Dear colleague,

For the $1s2p$ terms of O$^{6+}$, a two-exponent variational calculation puts $^3P$ below $^1P$ with more kinetic energy, a deeper nuclear attraction and less electron repulsion. In Li$^+$ the same calculation again puts $^3P$ lower, but with more electron repulsion. One expansion in $1/Z$ accounts for both cases. I derive it twice and then evaluate it.

\section*{Conventions and result}

I use Hartree atomic units, a fixed point nucleus of charge $Z$ and the nonrelativistic Hamiltonian
\begin{equation}
H=\hat T-Z\left(\frac1{r_1}+\frac1{r_2}\right)+\frac1{r_{12}} .
\label{eq:H}
\end{equation}
In a normalised eigenstate, $T$, $N$ and $R$ denote the expectation values of the kinetic energy, the nuclear attraction (with its negative sign) and the electron repulsion, so $E=T+N+R$. The symbol $\Delta$ means triplet minus singlet. For each term,
\begin{equation}
E=Z^2E_0+ZE_1+E_2+\frac{E_3}{Z}+O(Z^{-2}) .
\label{eq:E}
\end{equation}
The result to be derived is
\begin{align}
T&=-E, \label{eq:T}\\
R&=ZE_1+2E_2+\frac{3E_3}{Z}+O(Z^{-2}), \label{eq:R}\\
N&=2Z^2E_0+ZE_1-\frac{E_3}{Z}+O(Z^{-2}). \label{eq:N}
\end{align}

Both terms have $E_0=-\frac12-\frac18=-\frac58$. The differences are therefore
\begin{equation}
\Delta T=-\Delta E,\qquad
\Delta R=Z\Delta E_1+2\Delta E_2+\frac{3\Delta E_3}{Z}+\dots,\qquad
\Delta N=Z\Delta E_1-\frac{\Delta E_3}{Z}+\dots
\label{eq:D}
\end{equation}
A lower triplet thus has the larger kinetic energy. The sign of $\Delta R$ depends on the competition between $\Delta E_1$ and the later coefficients.

\section*{First derivation: derivatives of the energy}

Give the repulsion a strength $g$, so that
\begin{equation}
H(Z,g)=\hat T-Z\left(\frac1{r_1}+\frac1{r_2}\right)+\frac{g}{r_{12}} .
\end{equation}
With $\mathbf r_i=\boldsymbol\rho_i/Z$, the kinetic energy acquires a factor $Z^2$ and each inverse distance a factor $Z$. Hence
\begin{equation}
H(Z,g)=Z^2\left(h_0+\frac gZ W\right),\qquad
h_0=\sum_{i=1}^2\left(-\frac12\nabla_{\rho_i}^2-\frac1{\rho_i}\right),\qquad
W=\frac1{\rho_{12}} ,
\label{eq:scaled}
\end{equation}
and the energy has the form
\begin{equation}
E(Z,g)=Z^2\,\varepsilon(g/Z),\qquad
\varepsilon(\lambda)=E_0+\lambda E_1+\lambda^2E_2+\lambda^3E_3+\dots
\label{eq:eps}
\end{equation}
The Hellmann--Feynman theorem equates the derivative of an eigenvalue with the expectation value of the derivative of $H$. Differentiation with respect to $g$, followed by $g=1$, gives
\begin{equation}
R=\left.\frac{\partial E}{\partial g}\right|_{g=1}
=Z\,\varepsilon'(1/Z)
=ZE_1+2E_2+\frac{3E_3}{Z}+\dots ,
\end{equation}
which is Eq.~(\ref{eq:R}). Differentiation with respect to $Z$ at $g=1$ gives
\begin{equation}
N=Z\frac{\partial E}{\partial Z}
=2Z^2E_0+ZE_1-\frac{E_3}{Z}+\dots ,
\end{equation}
which is Eq.~(\ref{eq:N}). Since $E(Z,g)$ is homogeneous of degree 2 in its two arguments, Euler's theorem gives
\begin{equation}
N+R=\left.\left(Z\frac{\partial E}{\partial Z}+g\frac{\partial E}{\partial g}\right)\right|_{g=1}=2E .
\end{equation}
Subtraction from $E=T+N+R$ leaves $T=-E$, which completes the first derivation.

This route also yields a relation for term intervals along the isoelectronic sequence. Eliminating $N$ gives
\begin{equation}
\Delta R=2\Delta E-Z\frac{d\,\Delta E}{dZ} .
\label{eq:interval}
\end{equation}
Within the Hamiltonian (\ref{eq:H}), a single interval fixes $\Delta T$, while $\Delta R$ also requires the slope of the interval with $Z$.

\section*{Second derivation: the wave function and a commutator}

Now take $h_0+\lambda W$ with $\lambda=1/Z$ and expand the eigenfunction itself,
\begin{equation}
\psi=\psi_0+\lambda\psi_1+\lambda^2\psi_2+\dots,\qquad
\langle\psi_0|\psi_0\rangle=1,\qquad
\langle\psi_0|\psi_k\rangle=0\quad(k\ge1).
\end{equation}
Fix the spin, odd parity, $L=1$ and $M=0$. The zeroth-order energy $-\frac58$ then belongs to $1s2p$ alone, because $1s2s$ has even parity. Nondegenerate perturbation theory gives
\begin{align}
(h_0-E_0)\psi_1&=(E_1-W)\psi_0, \label{eq:p1}\\
(h_0-E_0)\psi_2&=(E_1-W)\psi_1+E_2\psi_0 . \label{eq:p2}
\end{align}
Projection of these equations, and of the next one, on $\psi_0$ gives
\begin{equation}
E_1=\langle\psi_0|W|\psi_0\rangle,\qquad
E_2=\langle\psi_0|W|\psi_1\rangle,\qquad
E_3=\langle\psi_0|W|\psi_2\rangle .
\end{equation}
Projection of Eq.~(\ref{eq:p2}) on $\psi_1$ gives $\langle\psi_1|h_0-E_0|\psi_2\rangle=\langle\psi_1|E_1-W|\psi_1\rangle$. By Eq.~(\ref{eq:p1}) and hermiticity, the left side equals $\langle\psi_0|E_1-W|\psi_2\rangle=-E_3$. Thus
\begin{equation}
E_3=\langle\psi_1|W-E_1|\psi_1\rangle .
\label{eq:E3}
\end{equation}
With real functions, the normalised expectation value is
\begin{align}
\frac{\langle\psi|W|\psi\rangle}{\langle\psi|\psi\rangle}
&=\frac{E_1+2\lambda E_2+\lambda^2\left(2E_3+\langle\psi_1|W|\psi_1\rangle\right)+\dots}
{1+\lambda^2\langle\psi_1|\psi_1\rangle+\dots}\nonumber\\
&=E_1+2\lambda E_2+\lambda^2\left(2E_3+\langle\psi_1|W-E_1|\psi_1\rangle\right)+\dots\nonumber\\
&=E_1+2\lambda E_2+3\lambda^2E_3+\dots
\end{align}
Because $1/r_{12}=ZW$, multiplication by $Z$ reproduces Eq.~(\ref{eq:R}).

For the kinetic energy, return to the unscaled coordinates and define $D=\mathbf r_1\cdot\nabla_1+\mathbf r_2\cdot\nabla_2$. The kinetic operator contains two derivatives, and the total potential $V$ is homogeneous of degree $-1$ in the coordinates. Hence
\begin{equation}
[\hat T,D]=2\hat T,\qquad [V,D]=-(DV)=V,\qquad [H,D]=2\hat T+V ,
\end{equation}
where $(DV)$ is the function obtained by applying $D$ to $V$. In an eigenstate of $H$ the expectation value of $[H,D]$ vanishes, so $2T+N+R=0$. Together with $E=T+N+R$ this gives $T=-E$ and $N=2E-R$. Inserting Eqs.~(\ref{eq:E}) and (\ref{eq:R}) gives Eq.~(\ref{eq:N}), which completes the second derivation.

\section*{Signs for the $1s2p$ terms}

The zeroth-order spatial functions are
\begin{equation}
\psi_0^{\pm}=\frac{u(1)v(2)\pm v(1)u(2)}{\sqrt2},\qquad u=1s,\quad v=2p_0 ,
\end{equation}
with the upper sign for the singlet. They give $E_1=J\pm K$, where $J$ is the direct and $K$ the exchange integral. Since $K$ is the electrostatic self-energy of the real density $uv$ (with the double integral's factor of one), it is positive, and
\begin{equation}
\Delta E_1=-2K<0 .
\end{equation}
At sufficiently large $Z$ the triplet therefore lies lower, with $\Delta N$ and $\Delta R$ both negative and $\Delta T$ positive. To order $Z$ all three have the magnitude $2ZK$.

At finite $Z$ I let the orbitals adjust. In $\psi^\pm$ take $u\propto e^{-Z\eta r}$ and $v\propto z\,e^{-Z\eta qr/2}$, where $\eta$ and $q$ are variational parameters. Then
\begin{equation}
E^\pm=Z^2\eta^2A(q)-Z^2\eta\left(1+\frac q4\right)+Z\eta\,w_\pm(q),\qquad
A=\frac12+\frac{q^2}{8},\quad w_\pm=J\pm K .
\label{eq:trial}
\end{equation}
The three terms are $T$, $N$ and $R$. At unit $Z\eta$, the $1s$ charge produces the potential $1/r-(1/r+1)e^{-2r}$. Averaging it over the $2p$ density $q^5r^4e^{-qr}/24$ gives
\begin{equation}
J=\frac q4-\frac{q^5}{4(q+2)^4}-\frac{q^5}{(q+2)^5} .
\end{equation}
The exchange density has only a dipole component, with angular factor $\frac13$. With $c=1+q/2$,
\begin{equation}
K=\frac{q^5}{9}\int_0^\infty dy\,y\,e^{-cy}\int_0^y dx\,x^4e^{-cx}
=\frac{7q^5}{24c^7}=\frac{112\,q^5}{3(q+2)^7} .
\end{equation}
Minimisation over $\eta$ gives
\begin{equation}
\eta=-\frac{B_\pm}{2A},\qquad
E^\pm=-\frac{Z^2B_\pm^2}{4A},\qquad
B_\pm=-1-\frac q4+\frac{w_\pm}{Z} ,
\end{equation}
so $T=-E$ holds for the trial function too. The remaining minimum over $q$, taken between $\frac25$ and $\frac65$, is found numerically. The minimised energy again has the form (\ref{eq:eps}), and its derivative has no contribution from the stationary parameters, so the first derivation applies to it unchanged. The results in hartree are as follows.

\begin{center}
\begin{tabular}{lrrrr}
 & O$^{6+}$ $^3P$ & O$^{6+}$ $^1P$ & $\Delta$, O$^{6+}$ & $\Delta$, Li$^+$\\
\hline
$T$ & 38.2629 & 38.0674 & 0.1954 & 0.0332\\
$N$ & -78.1907 & -77.9215 & -0.2692 & -0.0859\\
$R$ & 1.6650 & 1.7867 & -0.1217 & 0.0194\\
$E$ & -38.2629 & -38.0674 & -0.1954 & -0.0332
\end{tabular}
\end{center}

In O$^{6+}$ the calculated interval $\Delta E$ is −5.32 eV. The gain in nuclear attraction exceeds the kinetic cost, and the reduced repulsion lowers the triplet further. In Li$^+$ the repulsion opposes the ordering, and the nuclear attraction outweighs both the kinetic and the repulsive cost.

The second-order coefficient shows where the competition comes from. Write the scaled exponents as $\alpha=\eta$ and $\beta=\eta q$. The scaled one-electron energy $\frac12\alpha^2-\alpha+\frac18\beta^2-\frac14\beta$ has curvatures 1 and $\frac14$ at its minimum $\alpha=\beta=1$. The repulsion $\alpha w_\pm(\beta/\alpha)$ has the gradient $(w_\pm-w_\pm',\,w_\pm')$ there, so the trial function gives
\begin{equation}
E_2^\pm=-\frac12\left[(w_\pm-w_\pm')^2+4(w_\pm')^2\right]_{q=1} .
\end{equation}
Its values are -0.0655 for the triplet and -0.1464 for the singlet, so $\Delta E_2>0$, against $\Delta E_1=$ -0.0341. The singlet gains more by relaxation. In O$^{6+}$ its optimised $2p$ charge $Z\eta q$ is 6.92, compared with 7.24 in the triplet. The triplet's $2p$ orbital is thus the more compact one, which deepens its nuclear attraction and raises its kinetic energy.

The plot below shows the two-term expansions $\Delta R\approx Z\Delta E_1+2\Delta E_2$ and $\Delta E\approx Z\Delta E_1+\Delta E_2$ for the trial function as lines, with the fully minimised values for Li$^+$ and O$^{6+}$ as points. The line for $\Delta R$ changes sign near $Z=$ 4.7, while that for $\Delta E$ stays negative over the range shown. Both lines give the correct signs for the two ions, although the minimised $\Delta R$ of Li$^+$ lies clearly below its line.

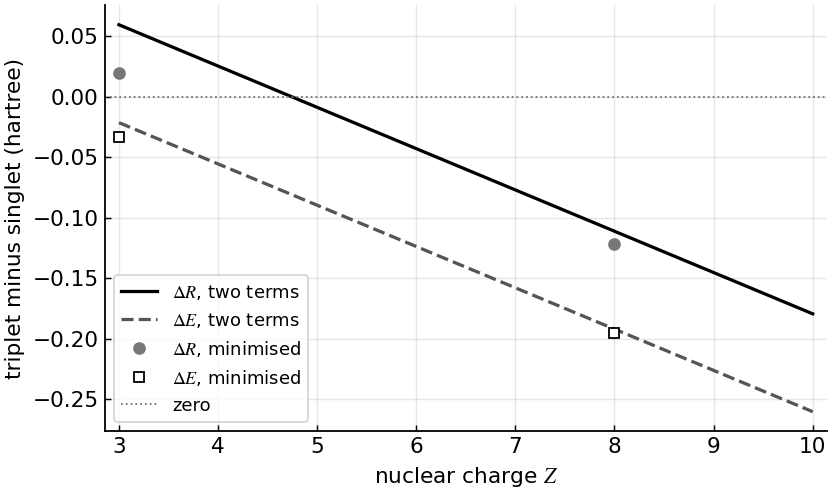

\section*{What each route assumes}

Both derivations assume the Hamiltonian (\ref{eq:H}), a bound state and a level followed within its own symmetry class.

The first assumes that the energy is differentiable in $Z$ and $g$ and that the Hellmann--Feynman theorem holds. The relation $T=-E$ and Eq.~(\ref{eq:interval}) need no series. Eqs.~(\ref{eq:R}) and (\ref{eq:N}) also assume that the expansion of $\varepsilon(\lambda)$ can be differentiated term by term to the order shown.

The second assumes a perturbation expansion of the wave function in $1/Z$, nondegenerate in zeroth order. Its commutator step assumes that $D\psi$ is regular and decays fast enough for $H$ to act to the left without surface terms. It uses no derivative of the energy with respect to a parameter.

The finite-$Z$ signs and the numbers carry one further assumption, the two-exponent form of $\psi^\pm$.

With best wishes,

A theorist